Limits and scaling of the CC(P;Q) moment correction

Moment expansion

I split the orthonormal determinants into the reference |0⟩, a set P of excitations and the remainder Q; as a matrix block, P includes |0⟩. With the cluster operator T built from P and H̄ = exp(−T) H exp(T), the coupled-cluster equations are ⟨K|H̄|0⟩ = 0 for K in P. They leave the energy E_P = ⟨0|H̄|0⟩ and the moments M_K = ⟨K|H̄|0⟩ for K in Q.

I write an eigenstate of energy E, assumed not orthogonal to exp(T)|0⟩, as ⟨Ψ| = ⟨0|L exp(−T) with ⟨0|L|0⟩ = 1. The row l_K = ⟨0|L|K⟩ obeys lH̄ = El. For invertible E − H̄_QQ, its reference and Q columns give

E = E_P + Σ_Q l_K M_K,   l_Q = l_P H̄_PQ (E − H̄_QQ)⁻¹.   (1)

CC(P;Q) replaces E by E_P, H̄_QQ by its diagonal, and l_P by ⟨0|(1+Λ), the left eigenvector of H̄_PP with eigenvalue E_P. The correction becomes

δ = Σ_Q M_K ⟨0|(1+Λ)H̄|K⟩/(E_P − ⟨K|H̄|K⟩).   (2)

With singles and doubles in P and the sum restricted to triples, this is CR-CC(2,3).

Scaling with size

For N noninteracting copies with localised orbitals, T and H̄ are sums over copies. A triple spread over several copies has M_K = 0. For a triple within one copy, the others cancel from the denominator. Its numerator involves that copy's Λ components, which obey the isolated equations because the other copies' P moments vanish. The correction is therefore Nδ: it is size extensive.

A model of stretched H₂O

I take two two-level systems. A is the stretched O–H bond, with configurations σ² and σ*², a double excitation apart. B is the rest of the molecule, with one single excitation. With n the excitation number (0 or 1) and X the operator exchanging the two levels,

H = Δn_A + vX_A + ωn_B + g n_A X_B,

where all four energies are positive. I label the states |0⟩, |1⟩, |2⟩, |3⟩ by excitation rank, so Q contains |3⟩ alone.

The singles amplitude s and doubles amplitude t obey ωs = 0 and v(1 − t²) + Δt + gts = 0. On the lower branch,

R = √(Δ² + 4v²),   t = (Δ − R)/(2v),   E_P = vt = −wR,

where w = (1 − Δ/R)/2 is the σ*² weight at g = 0. The rows of H̄ − E_P are

(0, 0, v, 0)
(0, ω, 0, v)
(0, gt, R, g)
(gt, 0, g, R + ω).

Thus M₃ = gt, and Λ has components λ₂ = −v/R and λ₁ = −gw/ω. Equation (2) gives

δ = −gt(gλ₂ + vλ₁)/(R + ω) = −g²[w²/ω + w(1 − w)/(R + ω)].   (3)

Amplitudes are dimensionless and moments are energies. The four parameters leave three ratios, and δ has the form (g²/v) f(Δ/v, ω/v).

Limits of the bond gap

For small x = v/Δ at fixed Δ and ω, I insert w = x² − 3x⁴ + … and R = Δ(1 + 2x² + …):

δ = −[g²x²/(Δ + ω)] [1 − x²(3 + 2Δ/(Δ + ω) − Δ/ω) + O(x⁴)].

At dissociation I let Δ → 0. Then w = 1/2 − Δ/(4v) + … and R = 2v + O(Δ²), so δ stays finite:

δ = −(g²/4)[1/ω + 1/(2v + ω) − Δ/(vω) + O(Δ²)].

The crossover is Δ = 2v, where the two terms in R² are equal.

For a correction of the (T) type, I replace λ₂ and λ₁ by t and s, and R + ω by the bare gap Δ + ω. This gives δ_T = −g²t²/(Δ + ω). The ratio δ_T/δ tends to 1 as x → 0. At Δ = 0 it is 2(ω + 2v)/(ω + v).

Limits of the spectator gap

Expanding (3) gives

ω ≫ R:   δ = −(g²w/ω)[1 − (1 − w)R/ω + …],
ω ≪ wR:   δ = −(g²w²/ω)[1 + (1 − w)ω/(wR) + …].

The two terms of (3) are equal at ω* = wR²/Δ; for smaller ω the first dominates.

Limits of the coupling

With ε = E − E_P, the left eigenvalue equations give l₂ = −(v + ε/t)/(R − ε) and l₁ = −gt l₂/(ω − ε). Equation (1) becomes

ε = −g²(wR − ε)(ω + wR − ε)/[(R − ε)(ω − ε)(R + ω − ε)].

At ε = 0 the right side equals δ. Iterating once for the ground state,

ε = δ − cδ² + O(g⁶),
c = 1/(wR) + 1/(ω + wR) − 1/R − 1/ω − 1/(R + ω).

CR-CC(2,3) therefore reproduces the g² term at every Δ. I place the crossover to strong coupling at |cδ| = 1. For small ω, cδ → (gw/ω)², which puts it at gw = ω.

As g → ∞, states |2⟩ and |3⟩ mix equally and E = −g + Δ + ω/2 + O(1/g), whereas δ grows as g². The coupling operator has norm g, so Weyl's inequality gives |ε| ≤ g. The divergence of δ as ω → 0 is thus absent from ε.

Numbers

I assume the model parameters v = 4 eV, ω = 12 eV and g = 2 eV. For a bond elongation u, I assume Δ = Δ₀ exp(−u/a) with Δ₀ = 24 eV and a = 0.5 Å. The results belong to this model; ε comes from diagonalising H, and energies are in meV.

u (Å) | w | δ | δ − cδ² | ε | δ_T
0 | 0.0257 | −2.901 | −2.913 | −2.913 | −2.926
0.5 | 0.129 | −24.44 | −24.75 | −24.75 | −28.56
1 | 0.312 | −74.03 | −75.09 | −75.08 | −118.9
3 | 0.496 | −132.1 | −133.1 | −133.0 | −326.8

The crossover Δ = 2v lies at u = 0.549 Å, and ω* = ω at u = 1.21 Å. At u = 1 Å, reaching |cδ| = 1 would take g = 16.8 eV. In every row δ lies within 2% of ε, and the term −cδ² reduces the error. In the last row δ_T/ε is 2.46.

The corrections δ and δ_T are compared with the exact ε as functions of the elongation u, at fixed v = 4 eV, ω = 12 eV and g = 2 eV. All three nearly coincide at u = 0. Past the crossover Δ = 2v, δ continues to follow ε to its finite dissociation limit, whereas δ_T overshoots and levels off at more than twice the exact magnitude.

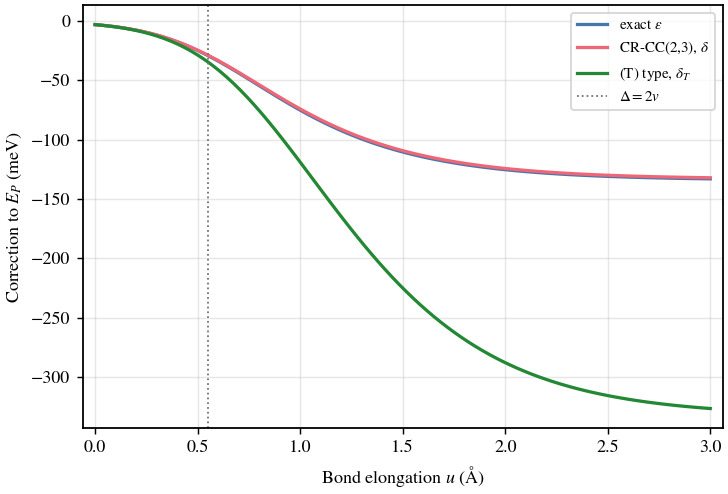

